# Error of a transistor lifetime extrapolated from a power-law fit

The lifetime of a thin-film transistor under bias stress is defined here as the stress time at which the shift of its threshold voltage reaches a chosen criterion. When the shift follows a power law in time, the lifetime can be estimated by fitting a straight line to the logarithm of the shift against the logarithm of time and extending that line to the criterion. This page derives the error that the scatter of the readings puts into the estimate, finds the small parameter that controls the first-order result, and works through one example.

## 1. Premises and conventions

All logarithms are natural, and $\Delta V_{\mathrm{th}}$ is the magnitude of the threshold shift. A reference time $t_0$ and a reference voltage $V_0$ make the arguments of the logarithms dimensionless:

$$
x=\ln\frac{t}{t_0},\qquad z=\ln\frac{\Delta V_{\mathrm{th}}}{V_0}.
$$

A hat marks an estimate made from the readings. The mean $\mathrm{E}$, the variance $\mathrm{Var}$ and the covariance $\mathrm{Cov}$ are taken over the reading errors, with the device and the reading times held fixed. Sums run over $i=1,\dots,n$.

**P1. Power law.** At fixed stress the true shift is $V_0e^{a}(t/t_0)^b$, with constants $a$ and $b>0$. Equivalently, $z=a+bx$. This law holds at all reading times and out to the lifetime.

**P2. Times.** There are $n\ge2$ readings at times $t_i$. The times are known without error and are not all equal.

**P3. Errors.** The logarithms of the readings are

$$
z_i=a+bx_i+e_i, \tag{1}
$$

where the $e_i$ are independent, with zero mean and a common, known standard deviation $s>0$. Each reading is thus the true shift multiplied by $e^{e_i}$, so $s$ describes a relative error of the shift.

**P4. Fit.** The line is fitted to the points $(x_i,z_i)$ by unweighted least squares.

**P5. Criterion.** The lifetime $\tau$ is the time at which the true shift equals a fixed value $\Delta V_c$, which carries no error.

With $z_c=\ln(\Delta V_c/V_0)$, premises P1 and P5 give the true log lifetime

$$
y=\ln\frac{\tau}{t_0}=\frac{z_c-a}{b}. \tag{2}
$$

## 2. The least-squares line

Define the mean and the summed squared deviation of the log times:

$$
m=\frac1n\sum x_i,\qquad S=\sum(x_i-m)^2.
$$

The time $t_0e^m$ is the geometric mean of the reading times, and $S>0$ by P2. The definition of $m$ gives the first of the following two identities. Writing $x_i=(x_i-m)+m$ and using the first gives the second:

$$
\sum(x_i-m)=0,\qquad \sum(x_i-m)\,x_i=S. \tag{3}
$$

Write a trial line as $z=\zeta+\beta(x-m)$, where $\zeta$ is its height at $x=m$ and $\beta$ is its slope. By P4 we minimise

$$
Q=\sum\left[z_i-\zeta-\beta(x_i-m)\right]^2 .
$$

When the square is expanded, the term in $\zeta\beta$ is proportional to $\sum(x_i-m)$ and vanishes by (3). What remains is

$$
Q=\sum z_i^2-2\zeta\sum z_i+n\zeta^2-2\beta\sum(x_i-m)z_i+S\beta^2 .
$$

Introduce

$$
\bar z=\frac1n\sum z_i,\qquad \hat b=\frac1S\sum(x_i-m)\,z_i, \tag{4}
$$

and complete the squares in $\zeta$ and $\beta$:

$$
Q=\sum z_i^2-n\bar z^2-S\hat b^2+n(\zeta-\bar z)^2+S(\beta-\hat b)^2 .
$$

Since $n$ and $S$ are positive, $Q$ has a unique minimum, at $\zeta=\bar z$ and $\beta=\hat b$. The fitted line is therefore

$$
\hat z(x)=\bar z+\hat b\,(x-m), \tag{5}
$$

and its intercept at $x=0$ is $\hat a=\bar z-\hat bm$. For $\hat b\neq0$, setting $\hat z=z_c$ gives the estimated log lifetime

$$
\hat y=m+\frac{z_c-\bar z}{\hat b}. \tag{6}
$$

The estimated lifetime is $\hat\tau=t_0e^{\hat y}$.

## 3. Errors of the fitted height and slope

Equation (6) depends on the readings through two quantities, $\bar z$ and $\hat b$. Call their errors $u$ and $v$. Inserting (1) into (4) and using both identities (3) gives

$$
u=\bar z-(a+bm)=\frac1n\sum e_i,\qquad
v=\hat b-b=\frac1S\sum(x_i-m)\,e_i. \tag{7}
$$

Both are linear in the $e_i$, so both have zero mean. By P3, $\mathrm{E}[e_ie_j]$ equals $s^2$ for $i=j$ and vanishes for $i\ne j$. Each double sum in the second moments of $u$ and $v$ therefore collapses to a single sum:

$$
\mathrm{Var}\,u=\frac{1}{n^2}\sum s^2=\frac{s^2}{n}, \tag{8}
$$

$$
\mathrm{Var}\,v=\frac{s^2}{S^2}\sum(x_i-m)^2=\frac{s^2}{S}, \tag{9}
$$

$$
\mathrm{Cov}(u,v)=\frac{s^2}{nS}\sum(x_i-m)=0. \tag{10}
$$

The height of the fitted line at $x=m$ and its slope are uncorrelated. No assumption about the shape of the error distribution has entered these three results.

## 4. Error of the log lifetime

Let

$$
D=y-m
$$

be the distance, in log time, from the centre of the readings to the true lifetime. By (2), $z_c=a+by$, and by (7), $\bar z=a+bm+u$. Their difference is $z_c-\bar z=bD-u$. Substituting this and $\hat b=b+v$ into (6) gives

$$
\hat y-y=\frac{bD-u}{b+v}-D=-\frac{u+Dv}{b+v}. \tag{11}
$$

No approximation has been made so far. For $|v|<b$ the denominator can be expanded as a geometric series:

$$
\hat y-y=-\frac{u+Dv}{b}+\frac{(u+Dv)\,v}{b^2}-\dots \tag{12}
$$

The term of first order in the reading errors is

$$
\delta=-\frac{u+Dv}{b}. \tag{13}
$$

Its sign says that a line fitted too high ($u>0$) reaches the criterion too early. For $D>0$, so does a line fitted too steep ($v>0$).

The **first-order variance** $\sigma_y^2$ of the log lifetime is defined as the variance of $\delta$. Since $\delta$ has zero mean,

$$
\sigma_y^2=\mathrm{E}[\delta^2]
=\frac{\mathrm{Var}\,u+2D\,\mathrm{Cov}(u,v)+D^2\,\mathrm{Var}\,v}{b^2}.
$$

Inserting (8), (9) and (10) gives the result:

$$
\boxed{\;\sigma_y^2=\frac{s^2}{b^2}\left[\frac1n+\frac{(y-m)^2}{S}\right]\;} \tag{14}
$$

The first term in the bracket comes from the height of the line and does not depend on how far the line is extended. The second comes from the slope and grows as the square of the distance $D$. The two are equal at $|D|=\sqrt{S/n}$, the root-mean-square spread of the log times, and beyond that distance the slope term is the larger.

By (5) and (7), $u+Dv$ is the vertical error of the fitted line at $x=y$. Division by $b$ turns this vertical error into a horizontal one. At fixed $s$, $n$, $S$ and $D$, halving the exponent therefore doubles $\sigma_y$.

Because $\hat\tau/\tau=e^{\hat y-y}$, an additive error in $y$ is a multiplicative error in the lifetime. A band $\pm k\sigma_y$, with $k>0$, corresponds to multiplying or dividing the lifetime by $e^{k\sigma_y}$. Measured in decades of time, the standard deviation is $\sigma_y/\ln10$.

## 5. The same result from intercept and slope

The error of the intercept is $\hat a-a=u-mv$. Equations (8) to (10) then give

$$
\mathrm{Var}\,\hat a=s^2\left(\frac1n+\frac{m^2}{S}\right),\qquad
\mathrm{Cov}(\hat a,\hat b)=-\frac{ms^2}{S}. \tag{15}
$$

From (2), $\partial y/\partial a=-1/b$ and $\partial y/\partial b=-y/b$. First-order propagation in these two parameters yields

$$
\sigma_y^2=\frac{\mathrm{Var}\,\hat a+2y\,\mathrm{Cov}(\hat a,\hat b)+y^2\,\mathrm{Var}\,\hat b}{b^2}
=\frac{s^2}{b^2}\left[\frac1n+\frac{m^2-2my+y^2}{S}\right],
$$

which is (14). A change of $t_0$ shifts $y$, $m$ and every $x_i$ by the same constant, so it leaves $D$, $S$ and $\sigma_y$ unchanged. Leaving out the covariance would replace $(y-m)^2$ by $y^2+m^2$, and the resulting error would depend on the arbitrary choice of $t_0$.

## 6. Range of the first-order result

Equation (11) can be written as $\hat y-y=\delta/(1+v/b)$. The linearisation thus amounts to dropping $v/b$ against 1. By (9), the standard deviation of $v/b$ is

$$
\epsilon=\frac{s}{b\sqrt S}, \tag{16}
$$

the relative error of the fitted exponent.

To bound what is dropped, choose a number $\eta$ with $0<\eta<1$. If $|v|\le\eta b$, then

$$
\left|(\hat y-y)-\delta\right|=|\delta|\,\frac{|v/b|}{1+v/b}\le|\delta|\,\frac{\eta}{1-\eta}. \tag{17}
$$

Chebyshev's inequality, which applies to any random variable of finite variance, limits the probability that this condition fails:

$$
\Pr\left(|v|>\eta b\right)\le\frac{\epsilon^2}{\eta^2}. \tag{18}
$$

For $\epsilon\ll1$ one can choose $\epsilon\ll\eta\ll1$, so that $\delta$ reproduces the error of $\hat y$ to a small relative difference with probability close to one. Neither bound contains $D$. Equation (14) therefore describes the scatter of $\hat y$ under P1 to P5 and $\epsilon\ll1$, at any distance over which P1 holds.

The second-order term in (12) has the mean $D\,\mathrm{Var}\,v/b^2=D\epsilon^2$, by (9) and (10). Equation (14) implies $\sigma_y\ge|D|\epsilon$, so this mean displacement is at most $\epsilon\sigma_y$ in magnitude.

## 7. Gaussian errors: an interval without linearisation

This section adds one premise.

**P6. Distribution.** The errors $e_i$ are Gaussian.

As linear combinations of independent Gaussian variables, $u$ and $v$ are jointly Gaussian. By (10) they are then independent. Averaging the square of (11) over $u$ at fixed $v$ gives

$$
\mathrm{E}\left[(\hat y-y)^2\mid v\right]=\frac{s^2/n+D^2v^2}{(b+v)^2}.
$$

At $v=-b$ the numerator and the Gaussian density of $v$ are both positive, so the remaining integral over $v$ diverges. Under P6, $\hat y$ itself has no finite variance, and $\sigma_y^2$ has to be read as it was defined, as the variance of $\delta$.

A confidence interval can still be built from the vertical error $\hat z(y)-z_c=u+Dv$. This quantity is Gaussian, with zero mean and variance $s^2(1/n+D^2/S)$. Its magnitude lies within $k$ standard deviations with probability

$$
p=\mathrm{erf}\left(k/\sqrt2\right). \tag{19}
$$

Let $m+d$ be a trial value of the log lifetime, and put $\hat D=\hat y-m$. By (5) and (6), $\hat z(m+d)-z_c=\hat b(d-\hat D)$. The set of trial values that satisfy

$$
\hat b^2(d-\hat D)^2\le k^2s^2\left(\frac1n+\frac{d^2}{S}\right) \tag{20}
$$

therefore contains the true value $y$ with probability $p$. Divide by $\hat b^2$ and define $g=k^2s^2/(\hat b^2S)$. The inequality becomes

$$
(1-g)\,d^2-2\hat Dd+\hat D^2-\frac{k^2s^2}{n\hat b^2}\le0 .
$$

For $\hat b>0$ and $g<1$ the parabola opens upward, and the set is the interval between its roots:

$$
d_\pm=\frac{1}{1-g}\left[\hat D\pm\frac{ks}{\hat b}\sqrt{\frac{1-g}{n}+\frac{\hat D^2}{S}}\right]. \tag{21}
$$

The corresponding limits of the lifetime are $t_0e^{m+d_\pm}$.

Since $g$ is of second order in $s$, the limits $m+d_\pm$ reduce at first order to $\hat y\pm k\sigma_y$, with (14) evaluated at the fitted values $\hat b$ and $\hat y$. The midpoint of the full interval lies at $\hat y+g\hat D/(1-g)$. For $\hat D>0$ it is displaced towards longer lifetimes.

## 8. Readings equally spaced in log time

Let the readings run from $t_1$ to $t_n$ in equal steps of $x$, over a window of width $L=\ln(t_n/t_1)$. Then

$$
m=x_1+\frac L2,\qquad x_i-m=\frac{L}{n-1}\left(i-\frac{n+1}{2}\right).
$$

The sums of the first $n$ integers and of their squares give

$$
\sum\left(i-\frac{n+1}{2}\right)^2=\frac{n(n+1)(2n+1)}{6}-\frac{n(n+1)^2}{4}=\frac{n(n^2-1)}{12},
$$

so that

$$
S=\frac{L^2\,n(n+1)}{12\,(n-1)}. \tag{22}
$$

Let $X=\ln(\tau/t_n)$ be the length of the extrapolation beyond the last reading. Then $D=L/2+X$, and (14) becomes

$$
\sigma_y^2=\frac{s^2}{nb^2}\left[1+12\,\frac{n-1}{n+1}\left(\frac12+\frac XL\right)^2\right]. \tag{23}
$$

The times enter through the ratio $X/L$ of the extrapolation length to the window width. For $X>0$ and fixed $n$, $s$ and $b$, an earlier first reading lowers the variance by increasing $L$. A later last reading lowers it by both increasing $L$ and decreasing $X$. At fixed $X/L$, the factor $(n-1)/(n+1)$ tends to 1 for large $n$, and $\sigma_y$ falls as $n^{-1/2}$.

## 9. Numerical illustration: a model MoS₂ transistor

Take a model MoS₂ transistor that obeys P1 to P6, with the references $t_0$ = 1 s and $V_0$ = 1 mV. Its assumed parameters are the exponent $b$ = 0.15, a shift of 10 mV at $t_0$, and a reading error $s$ = 0.05. The results below belong to this model and are not measured properties of MoS₂.

The shift is read $n$ = 20 times, in equal steps of log time over the four decades from 1 s to 10000 s. The criterion is $\Delta V_c$ = 200 mV, and a year is counted as 31557600 s.

**Lifetime.** The intercept is $a$ = 2.30, and the criterion corresponds to $z_c$ = 5.30. Equation (2) gives $y$ = 19.97, so $\tau$ = 4.72 × 10⁸ s, or 14.9 years. At the last reading the true shift is 39.8 mV, and the line has to be extended by a further 4.67 decades to reach the criterion.

**First-order error.** The ingredients of (14) are:

| Quantity | Symbol | Value |
|---|---|---|
| Window width | $L$ | 9.21 |
| Mean log time | $m$ | 4.61 |
| Summed squared deviation, from (22) | $S$ | 156 |
| Distance from the centre | $D$ | 15.4 |
| Height term | $1/n$ | 0.0500 |
| Slope term | $D^2/S$ | 1.51 |
| Prefactor | $s^2/b^2$ | 0.111 |

They give $\sigma_y^2$ = 0.173 and $\sigma_y$ = 0.416, which is 0.181 decades. The slope term supplies 96.8 % of the variance. One standard deviation multiplies or divides the lifetime by 1.52.

Equation (14) splits the variance into a height term and a slope term, and the figure shows $\sigma_y$ and the error from each term alone against the distance $D$, with $s$ = 0.05, $b$ = 0.15 and the same 20 reading times held fixed. The height term sets a floor of 0.0745, which the slope term overtakes at $D=\sqrt{S/n}$ = 2.80, before the last reading at $D=L/2$ = 4.61. Beyond the readings $\sigma_y$ approaches the straight line of the slope term, and at the model's lifetime, $D$ = 15.4, it grows almost in proportion to the distance.

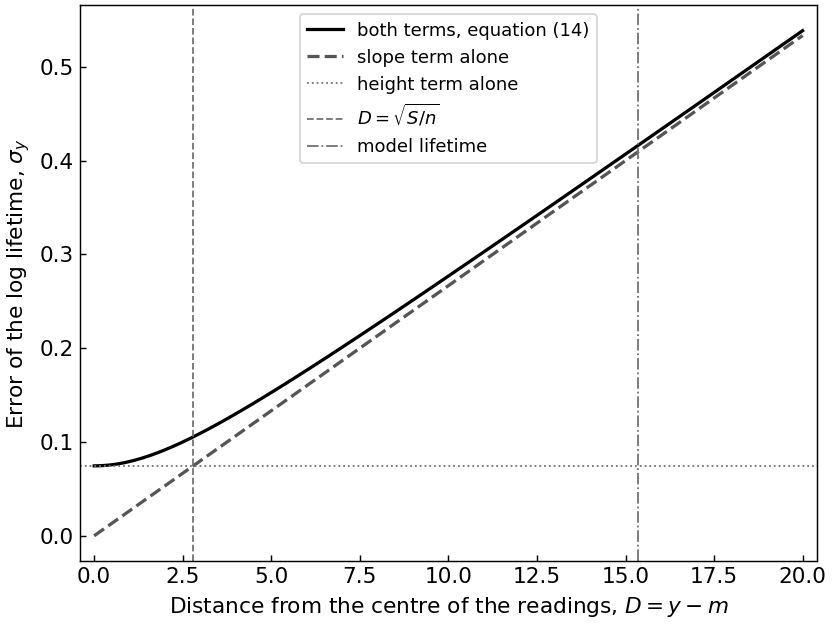

**Check of the linearisation.** The relative error of the exponent, from (16), is $\epsilon$ = 0.0267. With $\eta=1/10$, the relative difference in (17) is at most $1/9$, and the bound (18) on the probability that its condition fails is 0.0711. The mean of the second-order term is $D\epsilon^2$ = 0.0109, less than a thirtieth of $\sigma_y$.

**Interval.** Suppose that a fit returns the model's own values, $\hat b=b$ and $\hat y=y$, and choose $k$ = 2. Equation (19) gives $p$ = 95.4 %, and $g$ = 0.00284, so the condition $g<1$ of (21) is met.

| Interval | Lower limit (years) | Upper limit (years) |
|---|---|---|
| First order, $\hat\tau e^{\pm k\sigma_y}$ | 6.50 | 34.4 |
| Without linearisation, from (21) | 6.77 | 36.0 |

Equation (21) raises the lower limit by 4.24 % and the upper limit by 4.72 %. At this confidence level, the first-order formula (14) fixes the model's lifetime of 14.9 years to within a factor of 2.30 in either direction.